Both electrons of Be²⁺ share one orbital, modelled with just two basis functions, 1s and 2s. Turning it by an angle $\theta$ changes the energy $E$. Two rules predict the slope $dE/d\theta=4F_{ai}$, where $F_{ai}$ couples the occupied orbital $i$ to the empty one $a$. They differ in how much exchange, $K$, is subtracted from the repulsion $J$ of both electrons' charge. Here $J-K$ removes all repulsion from the slope, while $J-K/2$ lets each electron feel the other.

**Problem.** You may calculate $E$ at two angles 2° apart, each energy uncertain by up to 0.01 hartree. Where should you centre the pair to decide between the rules?

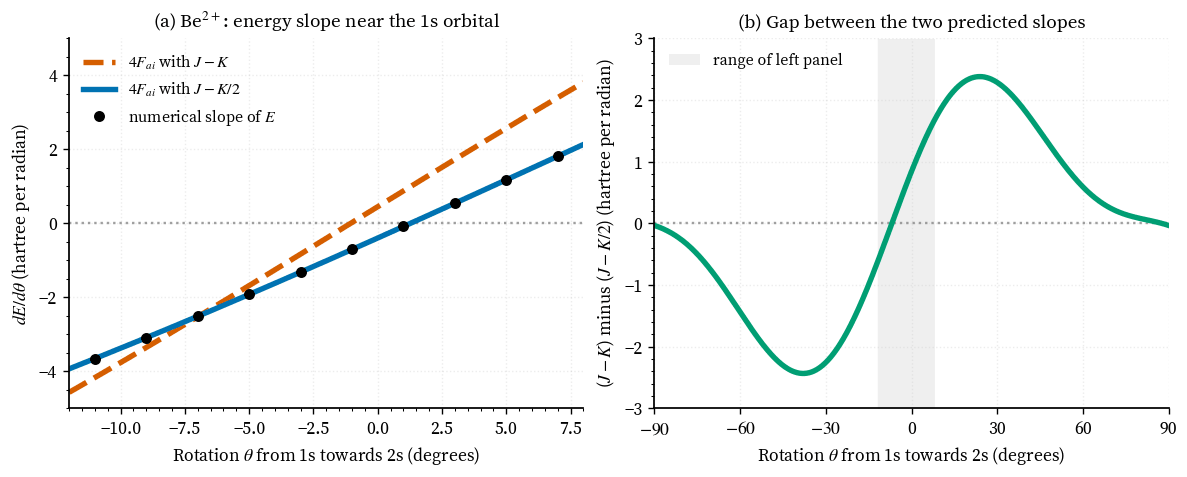

**Solution.** Since 2° is 0.035 rad, the slope may be wrong by $0.02/0.035\approx0.57$ hartree per radian. For a certain verdict, the predictions must differ by more than twice that, about 1.1.

In panel (b), the curve at 0° falls short of this. Centre the pair under the right-hand peak, where the gap is about double what you need. The left-hand trough serves equally well.

The zero inside the grey band is useless even with better energies: there the repulsion is momentarily unaffected by turning, so leaving it out changes nothing.

**Verdict.** The black dots in panel (a) come from far more precise energies. The line they follow shows whether the electrons feel each other.